\section*{Group overlap integrals of $\mathrm{ML}_n$ complexes}

The overlap of a metal orbital with a symmetry-adapted linear combination (SALC) of ligand orbitals is a geometric multiple of one diatomic overlap. We derive these multiples, and the ligand-field splitting that follows from them, first with projection operators and then with the addition theorem of spherical harmonics.

\subsection*{Premises and conventions}

The metal sits at the origin, and $n$ identical ligands lie at equal distances along unit vectors $\mathbf n_k$. In the octahedron ($O_h$), ligands 1 to 6 lie on $+x,-x,+y,-y,+z,-z$. In the tetrahedron ($T_d$), ligands 1 to 4 lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$.

The metal orbitals are real and orthonormal, and those of one shell share a radial function. With $\hat{\mathbf r}=(x,y,z)$ a unit vector, the $p$ orbitals are proportional to $x,y,z$. The angular parts of the $d$ orbitals are $\sqrt{15/4\pi}$ times
\begin{equation}\label{eq:d}
d_{z^2}=\frac{3z^2-1}{2\sqrt3},\quad d_{x^2-y^2}=\frac{x^2-y^2}{2},\quad d_{xy}=xy,\quad d_{xz}=xz,\quad d_{yz}=yz .
\end{equation}

\textbf{(A) Axial symmetry.} Each ligand carries a function $\sigma_k$ that is symmetric about its bond. It also carries two functions $\pi_{k\mathbf t}$, each equal to $\mathbf t\cdot\hat{\mathbf r}$ times an axially symmetric function, for two orthogonal unit vectors $\mathbf t$ perpendicular to the bond. All ligands carry rotated copies of the same functions. In a bond frame with $z'$ along $\mathbf n_k$ and $x'$ along $\mathbf t$, the diatomic overlaps, taken to be nonzero, are
\begin{equation}\label{eq:S}
S_{s\sigma}=\langle s|\sigma_k\rangle,\quad S_{p\sigma}=\langle p_{z'}|\sigma_k\rangle,\quad S_{d\sigma}=\langle d_{z'^2}|\sigma_k\rangle,\quad S_{d\pi}=\langle d_{x'z'}|\pi_{k\mathbf t}\rangle .
\end{equation}
Integration over the azimuth about the bond shows that, in each of these four cases, the other bond-frame members of the metal shell have zero overlap with the ligand function.

\textbf{(B) Orthonormal ligand functions.} The ligand functions are normalised, and overlaps between different ligands are set to zero.

\textbf{(C) Two-centre Hamiltonian.} For energies we use a one-electron Hamiltonian in the basis of the $d$ shell and the ligand functions. Its $d$ block is $\varepsilon_d$ times the unit matrix. Its ligand block is diagonal, with entries $\varepsilon_\lambda$ for $\lambda=\sigma,\pi$. Its metal--ligand elements follow from the corresponding overlaps on replacing $S_{d\lambda}$ by a diatomic element $h_\lambda$. The gaps $D_\lambda=\varepsilon_d-\varepsilon_\lambda$ are positive.

\textbf{(D) Weak coupling.} The quantities $h_\lambda$ and $S_{d\lambda}$ count as small of first order, and energies are kept to second order.

\subsection*{The result}

The group overlap $G$ is the overlap of a metal orbital with the normalised SALC of the same irreducible representation and row, built from ligand functions of one type. We write $G=\gamma S$, with $S$ the matching diatomic overlap, and choose the sign of the SALC so that $\gamma$ is positive. Under (A) and (B),
\begin{equation}\label{eq:G}
\begin{aligned}
O_h:\quad &G(a_{1g})=\sqrt6\,S_{s\sigma}, & &G(t_{1u},\sigma)=\sqrt2\,S_{p\sigma},\\
&G(e_g)=\sqrt3\,S_{d\sigma}, & &G(t_{2g})=2S_{d\pi},\\
T_d:\quad &G(t_2,d\sigma)=\frac{2}{\sqrt3}\,S_{d\sigma}. & &
\end{aligned}
\end{equation}
With (C) and (D) added, ligand functions of type $\lambda$ raise a $d$ orbital by
\begin{equation}\label{eq:shift}
\delta=\frac{G^2}{S_{d\lambda}^2}\,e_\lambda,\qquad e_\lambda=\frac{v_\lambda^2}{D_\lambda},\qquad v_\lambda=h_\lambda-\varepsilon_dS_{d\lambda},
\end{equation}
and the octahedral splitting is
\begin{equation}\label{eq:Do}
\Delta_o=\delta(e_g)-\delta(t_{2g})=3e_\sigma-4e_\pi .
\end{equation}

\subsection*{Route 1: projection operators}

\paragraph{Overlaps with one ligand.}
Each function in \eqref{eq:d} is a quadratic form $\hat{\mathbf r}\cdot Q\hat{\mathbf r}$ with a symmetric, traceless matrix $Q$. In the bond frame its average over the azimuth is
\begin{equation}
Q_{z'z'}z'^2+\tfrac12(Q_{x'x'}+Q_{y'y'})(1-z'^2)=\sqrt3\,Q_{z'z'}\,d_{z'^2},
\end{equation}
where the vanishing trace was used. The coefficient of $x'z'$ in the form is $2Q_{x'z'}$. Premise (A) then gives
\begin{equation}\label{eq:one}
\langle d|\sigma_k\rangle=\sqrt3\,(\mathbf n_k\cdot Q\mathbf n_k)\,S_{d\sigma},\qquad
\langle d|\pi_{k\mathbf t}\rangle=2\,(\mathbf t\cdot Q\mathbf n_k)\,S_{d\pi}.
\end{equation}
The $s$ orbital has overlap $S_{s\sigma}$ with every $\sigma_k$. The $p$ orbitals transform as a vector, so $\langle p_x|\sigma_k\rangle=n_{kx}S_{p\sigma}$.

\paragraph{Octahedral $\sigma$ functions.}
A symmetry operation permutes the $\sigma_k$, so its character is the number of ligands it leaves in place. This number is $6,2,2,4,2$ on the classes $E$, $6C_4$, $3C_2$, $3\sigma_h$, $6\sigma_d$, and zero on the others. On the same five classes $a_{1g}$ has characters $1,1,1,1,1$, $e_g$ has $2,0,2,2,0$, and $t_{1u}$ has $3,1,-1,1,1$. The multiplicity of a representation $\Gamma$ is $\frac1{48}\sum_R\chi_\Gamma(R)\chi(R)$, summed over the operations $R$. It equals one for each of these three, and their dimensions add up to six.

The projector on $a_{1g}$ replaces $\sigma_k$ by the average of all six functions. The projector on $t_{1u}$ takes the part that is odd under inversion, since the other two representations are even. The projector on $e_g$ takes what remains. We apply the first two to $\sigma_1$, and the third to $\sigma_1-\sigma_3$ and to $\sigma_5$. Normalising with (B) gives
\begin{equation}\label{eq:salc}
\begin{aligned}
\phi_s&=(\sigma_1+\sigma_2+\sigma_3+\sigma_4+\sigma_5+\sigma_6)/\sqrt6,\\
\phi_x&=(\sigma_1-\sigma_2)/\sqrt2,\\
\phi_{x^2-y^2}&=(\sigma_1+\sigma_2-\sigma_3-\sigma_4)/2,\\
\phi_{z^2}&=(2\sigma_5+2\sigma_6-\sigma_1-\sigma_2-\sigma_3-\sigma_4)/\sqrt{12}.
\end{aligned}
\end{equation}
By \eqref{eq:one}, in units of $S_{d\sigma}$, the orbital $d_{x^2-y^2}$ has overlap $\sqrt3/2$ with ligands 1 and 2 and $-\sqrt3/2$ with ligands 3 and 4. The orbital $d_{z^2}$ has overlap $1$ with ligands 5 and 6 and $-1/2$ with the other four. Summing over the ligands,
\begin{equation}
\begin{aligned}
\langle s|\phi_s\rangle&=\frac{6}{\sqrt6}S_{s\sigma}=\sqrt6\,S_{s\sigma},\\
\langle p_x|\phi_x\rangle&=\frac{2}{\sqrt2}S_{p\sigma}=\sqrt2\,S_{p\sigma},\\
\langle d_{x^2-y^2}|\phi_{x^2-y^2}\rangle&=\frac12\cdot4\cdot\frac{\sqrt3}{2}S_{d\sigma}=\sqrt3\,S_{d\sigma},\\
\langle d_{z^2}|\phi_{z^2}\rangle&=\frac{4+2}{\sqrt{12}}S_{d\sigma}=\sqrt3\,S_{d\sigma}.
\end{aligned}
\end{equation}
The two rows of $e_g$ thus give the same group overlap.

\paragraph{Octahedral $\pi$ functions.}
The twelve $\pi$ functions have character $12$ on $E$, $-4$ on $3C_2$ and zero elsewhere, which reduces to $t_{1g}+t_{2g}+t_{1u}+t_{2u}$. Hence $e_g$ has no $\pi$ partner, just as $t_{2g}$ has no $\sigma$ partner. The partner of $d_{xy}$ is odd under $x\to-x$ and under $y\to-y$, and even under $z\to-z$. It is also even under the exchange of $x$ and $y$, which distinguishes it from the $t_{1g}$ function with the same three parities. Projecting $\pi_{1y}$ on these parities gives
\begin{equation}
\phi_{xy}=(\pi_{1y}-\pi_{2y}+\pi_{3x}-\pi_{4x})/2 ,
\end{equation}
where the second index names the positive axis along which $\mathbf t$ points. For $d_{xy}$ the factor $2\,\mathbf t\cdot Q\mathbf n$ equals $t_xn_y+t_yn_x$, which is $+1,-1,+1,-1$ for the four terms. Therefore $G(t_{2g})=\frac12\cdot4\,S_{d\pi}=2S_{d\pi}$.

\paragraph{Tetrahedral $\sigma$ functions.}
The character is $4$ on $E$, $1$ on $8C_3$, $2$ on $6\sigma_d$ and zero elsewhere, which reduces to $a_1+t_2$. The partner of $d_{xy}$ is even under the twofold rotation about $z$ and odd under those about $x$ and $y$. Projecting $\sigma_1$ gives $(\sigma_1-\sigma_2-\sigma_3+\sigma_4)/2$. The factor in \eqref{eq:one} is $\sqrt3\,n_xn_y=\pm1/\sqrt3$, with the same sequence of signs. Hence $G(t_2,d\sigma)=\frac12\cdot4\,S_{d\sigma}/\sqrt3$, which completes \eqref{eq:G}.

\paragraph{Energies.}
By Schur's lemma, the Hamiltonian and the overlap have no elements between different representations or different rows. In the octahedron each $d$ orbital therefore forms a $2\times2$ problem with its SALC. By (C) the off-diagonal elements are $\gamma h$ and $\gamma S$, where we drop the index $\lambda$. The secular equation is
\begin{equation}
(\varepsilon_d-E)(\varepsilon-E)-\gamma^2(h-ES)^2=0 .
\end{equation}
Putting $E=\varepsilon_d+\delta$ turns it into $\delta(D+\delta)=\gamma^2(v-\delta S)^2$. For $G^2<1$ the upper root is
\begin{equation}\label{eq:root}
\delta=\frac{\sqrt{(D+2\gamma^2vS)^2+4\gamma^2v^2(1-\gamma^2S^2)}-(D+2\gamma^2vS)}{2(1-\gamma^2S^2)} .
\end{equation}
Its expansion in the small quantities $v$ and $S$ is
\begin{equation}\label{eq:series}
\delta=\gamma^2\frac{v^2}{D}-\gamma^4\frac{v^3(v+2SD)}{D^3}+\dots
\end{equation}
The first term is \eqref{eq:shift}. Inserting $\gamma^2=3$ for $e_g$ and $\gamma^2=4$ for $t_{2g}$ gives \eqref{eq:Do}.

\subsection*{Route 2: the addition theorem}

\paragraph{The group overlap as a length.}
Let $a$ label the orbitals of a metal shell with angular momentum $l$ and real orthonormal harmonics $Y_a$. Let $j$ label the ligand functions of one type, and define a matrix $F$ by $\langle a|j\rangle=SF_{aj}$. By (B), the projection of orbital $a$ on the span of these functions is $S\sum_jF_{aj}|j\rangle$. The span is invariant under the point group, so the projection transforms like $a$ and is its unnormalised SALC. The overlap of a vector with its normalised projection is the length of that projection. Thus
\begin{equation}
\gamma^2=M_{aa},\qquad M=FF^{\mathsf T}.
\end{equation}
The matrices $M$ and $K=F^{\mathsf T}F$ have the same nonzero eigenvalues with the same multiplicities, because $Kw=\kappa w$ implies $M(Fw)=\kappa Fw$, and conversely with $F^{\mathsf T}$. We can therefore find $\gamma^2$ from $K$, whose indices are ligand labels.

\paragraph{The matrix $K$ from bond angles.}
At the pole of the bond frame the axial harmonic has the value $\sqrt{(2l+1)/4\pi}$, and the other harmonics of the shell vanish. The coefficient of the axial harmonic in $Y_a$ is therefore
\begin{equation}
F^\sigma_{ak}=\sqrt{\frac{4\pi}{2l+1}}\;Y_a(\mathbf n_k).
\end{equation}
The addition theorem, with $P_l$ the Legendre polynomial, reads
\begin{equation}\label{eq:add}
\sum_aY_a(\mathbf n)Y_a(\mathbf n')=\frac{2l+1}{4\pi}P_l(\mathbf n\cdot\mathbf n'),
\end{equation}
and it gives
\begin{equation}\label{eq:Ks}
K^\sigma_{kk'}=P_l(\mathbf n_k\cdot\mathbf n_{k'}).
\end{equation}
For the $\pi$ functions we use slopes in place of values. Let $\partial_{\mathbf t}$ be the derivative along $\mathbf t$ on the unit sphere. At the pole the harmonic $d_{x'z'}$ has slope $\sqrt{15/4\pi}$ along $\mathbf t$, and the other four have zero slope in that direction. Hence $F^\pi_{a,k\mathbf t}=\sqrt{4\pi/15}\;\partial_{\mathbf t}Y_a(\mathbf n_k)$. Differentiating \eqref{eq:add} once at each of its two points, with $P_2(u)=(3u^2-1)/2$, gives
\begin{equation}\label{eq:Kp}
K^\pi_{k\mathbf t,k'\mathbf t'}=\tfrac13\,\partial_{\mathbf t}\partial_{\mathbf t'}P_2
=(\mathbf t\cdot\mathbf n_{k'})(\mathbf n_k\cdot\mathbf t')+(\mathbf n_k\cdot\mathbf n_{k'})(\mathbf t\cdot\mathbf t').
\end{equation}

\paragraph{Eigenvalues.}
Write $I_q$ for the $q\times q$ unit matrix and $J_q$ for the $q\times q$ matrix of ones. The latter has the eigenvalue $q$ once, and its other eigenvalues are zero. In the octahedron the cosine between two bonds is $-1$ for opposite (trans) ligands and $0$ for adjacent (cis) ligands. With the ligands ordered in trans pairs, \eqref{eq:Ks} becomes
\begin{equation}
K^\sigma_{l=0}=J_6,\qquad K^\sigma_{l=1}=I_3\otimes(2I_2-J_2),\qquad K^\sigma_{l=2}=\tfrac12(3I_3-J_3)\otimes J_2 .
\end{equation}
The nonzero eigenvalues are $6$ once, $2$ three times, and $3$ twice, respectively. For the $s$ and $p$ shells they fill the whole of $M$, so $\gamma^2=6$ and $\gamma^2=2$. In the $d$ shell, $d_{xy}$, $d_{xz}$ and $d_{yz}$ vanish on the axes, so their rows of $F^\sigma$ are zero. The remaining block of $M^\sigma$ belongs to the $e_g$ pair and has the eigenvalue $3$ twice. It equals $3I_2$, and $\gamma^2=3$.

By \eqref{eq:Kp}, two octahedral $\pi$ functions have a zero element unless their pairs $(\mathbf n,\mathbf t)$ span the same coordinate plane. The matrix $K^\pi$ thus splits into three $4\times4$ blocks. In the order $1y,2y,3x,4x$ the block of the $xy$ plane is $ww^{\mathsf T}$ with $w=(1,-1,1,-1)^{\mathsf T}$, and the other two have the same form. Each block has one nonzero eigenvalue, $w^{\mathsf T}w=4$. The functions $d_{z^2}$ and $d_{x^2-y^2}$ are even in each coordinate, so their slopes vanish on the axes. Therefore $M^\pi$ equals $4I_3$ on the $t_{2g}$ orbitals, and $\gamma^2=4$.

In the tetrahedron any two bonds have cosine $-1/3$, and $P_2(-1/3)=-1/3$. For the $d$ shell this gives
\begin{equation}
K^\sigma=\tfrac43I_4-\tfrac13J_4 ,
\end{equation}
with the eigenvalue $4/3$ three times and zero once. The functions $d_{z^2}$ and $d_{x^2-y^2}$ vanish along all four bonds, so the three $t_2$ orbitals have $\gamma^2=4/3$. The square roots of $6$, $2$, $3$, $4$ and $4/3$ are the five factors in \eqref{eq:G}.

\paragraph{Energies.}
Let $c_d$, $c_\sigma$ and $c_\pi$ be the columns of coefficients of an eigenstate with energy $E$. By (B) and (C), the ligand rows of the generalised eigenvalue problem give, for $E\ne\varepsilon_\lambda$,
\begin{equation}\label{eq:elim}
c_\lambda=\frac{h_\lambda-ES_{d\lambda}}{E-\varepsilon_\lambda}\,(F^\lambda)^{\mathsf T}c_d .
\end{equation}
Substitution in the metal rows leaves a $5\times5$ problem,
\begin{equation}
(E-\varepsilon_d)\,c_d=\sum_\lambda\frac{(h_\lambda-ES_{d\lambda})^2}{E-\varepsilon_\lambda}\,M^\lambda c_d .
\end{equation}
For the five levels that tend to $\varepsilon_d$ as the coupling vanishes, the right side is of second order. Replacing $E$ by $\varepsilon_d$ there changes it at fourth order. Under (D) the shifts are consequently the eigenvalues of
\begin{equation}\label{eq:V}
V=e_\sigma M^\sigma+e_\pi M^\pi .
\end{equation}
In the octahedron $V$ is diagonal, with $3e_\sigma$ twice and $4e_\pi$ three times, which gives \eqref{eq:shift} and \eqref{eq:Do} again.

Each $M^\lambda$ is a sum over ligands. In its own bond frame a ligand contributes $e_\sigma$ to $d_{z'^2}$ and $e_\pi$ to each of $d_{x'z'}$ and $d_{y'z'}$. The trace of $V$ is therefore $n(e_\sigma+2e_\pi)$ for any set of bond directions. The octahedral shifts add up to $6e_\sigma+12e_\pi$, as this sum rule requires.

\subsection*{Example: from an octahedron to a square plaquette in a model memory oxide}

Take an $\mathrm{MO}_6$ site in a model transition-metal memory oxide, and create oxygen vacancies on the $z$ axis. Let $m=2,1,0$ axial oxygens remain, so that $m=0$ is a square $\mathrm{MO}_4$ plaquette. We assume that the remaining atoms stay in place and that the parameters of (C) do not change. Subtracting the contributions of the missing ligands from \eqref{eq:V} leaves $V$ diagonal, with
\begin{equation}\label{eq:vac}
\delta_{x^2-y^2}=3e_\sigma,\quad \delta_{z^2}=(1+m)e_\sigma,\quad \delta_{xy}=4e_\pi,\quad \delta_{xz}=\delta_{yz}=(2+m)e_\pi .
\end{equation}
Both matrices $M^\lambda$ remain diagonal, and each $d$ orbital still couples to a single type of ligand function. The root \eqref{eq:root} therefore applies to each orbital, with $\gamma^2$ equal to its coefficient in \eqref{eq:vac}.

We put the energy zero at $\varepsilon_d$, so that $v_\lambda=h_\lambda$. The assumed model parameters are $D_\sigma=5$~eV, $D_\pi=4$~eV, $h_\sigma=-1.5$~eV, $h_\pi=-0.6$~eV, $S_{d\sigma}=0.1$ and $S_{d\pi}=0.05$. They give $e_\sigma=0.450$~eV and $e_\pi=0.090$~eV. The table lists the model's shifts in eV at second order, with the root \eqref{eq:root} in parentheses.

\begin{center}
\begin{tabular}{lccc}
Orbital & $\mathrm{MO}_6$ & $\mathrm{MO}_5$ & $\mathrm{MO}_4$\\
\hline
$d_{x^2-y^2}$ & 1.350 (1.267) & 1.350 (1.267) & 1.350 (1.267)\\
$d_{z^2}$ & 1.350 (1.267) & 0.900 (0.859) & 0.450 (0.438)\\
$d_{xy}$ & 0.360 (0.351) & 0.360 (0.351) & 0.360 (0.351)\\
$d_{xz},d_{yz}$ & 0.360 (0.351) & 0.270 (0.265) & 0.180 (0.177)
\end{tabular}
\end{center}

The intact site has $\Delta_o=0.990$~eV at second order and 0.916~eV from the roots. In the plaquette, whose group is $D_{4h}$, the highest level is formed from $d_{x^2-y^2}$ and $\phi_{x^2-y^2}$, both of symmetry $b_{1g}$. This SALC contains no axial ligand, so $G(b_{1g})=\sqrt3\,S_{d\sigma}=0.173$, as for $e_g$. By \eqref{eq:elim}, the ratio of the SALC coefficient to the metal coefficient is
\begin{equation}
\rho=\frac{\sqrt3\,(v_\sigma-\delta S_{d\sigma})}{D_\sigma+\delta}=-0.450,
\end{equation}
with $\delta$ from \eqref{eq:root}. The ratio is negative while $G$ is positive, so the level is antibonding. Dividing the overlap population equally between metal and ligands gives a ligand weight $(\rho^2+\rho G)/(1+\rho^2+2\rho G)=0.119$ in this model.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes obtain the overlaps from (A) and (B), without a Hamiltonian. Both need (C) to make the coupling element proportional to $G$, and (D) to make the shift proportional to $G^2$. The positive gaps in (C) make $e_\sigma$ and $e_\pi$ non-negative, and $e_g$ lies above $t_{2g}$ when $3e_\sigma>4e_\pi$.

\paragraph{Route 1.}
This route assumes the full point group and uses its characters. Each representation that we needed occurs once among the ligand functions of a given type, so symmetry fixes the SALC up to a factor. Premise (B) enters the overlaps through that factor. If the octahedral $\sigma$ functions instead have mutual overlaps $s_c$ (cis) and $s_t$ (trans), the combinations \eqref{eq:salc} keep their symmetry and have squared norms
\begin{equation}
N(a_{1g})=1+4s_c+s_t,\qquad N(t_{1u})=1-s_t,\qquad N(e_g)=1-2s_c+s_t .
\end{equation}
Each of the three group overlaps is then divided by the corresponding $\sqrt N$. The energy step assumes one partner for each $d$ orbital. With that condition, \eqref{eq:root} holds without (D), and the second term of \eqref{eq:series} is the leading correction to the $G^2$ law.

\paragraph{Route 2.}
This route uses no characters. It assumes a complete shell of one $l$ with a common radial function, so that the addition theorem applies. It needs (B) in its first step, where a squared length is written as a sum of squared overlaps. Equations \eqref{eq:Ks}, \eqref{eq:Kp} and \eqref{eq:V} hold for arbitrary bond directions, and the geometry enters when the matrices are diagonalised. The energy step uses the diagonal ligand block of (C) to eliminate the ligands one by one, and (D) to make their contributions to $V$ additive. In the model oxide $V$ remains diagonal, so each axial vacancy lowers $d_{z^2}$ by the same 0.450~eV at second order, whereas the roots \eqref{eq:root} give 0.408~eV for the first vacancy and 0.420~eV for the second.

The roots \eqref{eq:root} bend below the straight lines $\delta=\gamma^2e_\lambda$ of the $G^2$ law when the shifts are plotted against $\gamma^2$, with $D_\lambda$, $h_\lambda$ and $S_{d\lambda}$ fixed at the values of the model oxide. At the marked values for the intact octahedron, the root lies below the second-order shift by 6.2\% for $e_g$ and by 2.6\% for $t_{2g}$. Each axial vacancy moves $d_{z^2}$ one unit to the left along the $\sigma$ curve, starting from $\gamma^2=3$, and moves $d_{xz}$ and $d_{yz}$ one unit to the left along the $\pi$ curve, starting from $\gamma^2=4$.

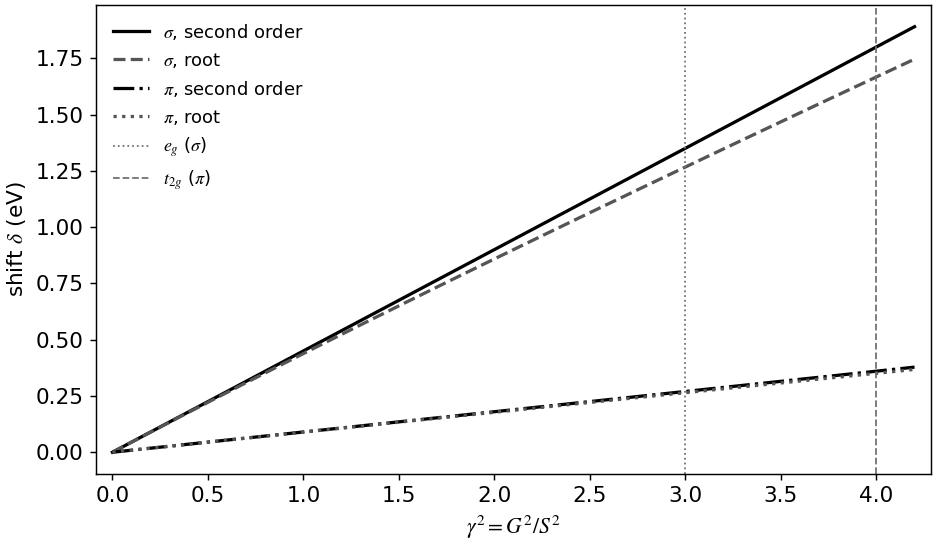

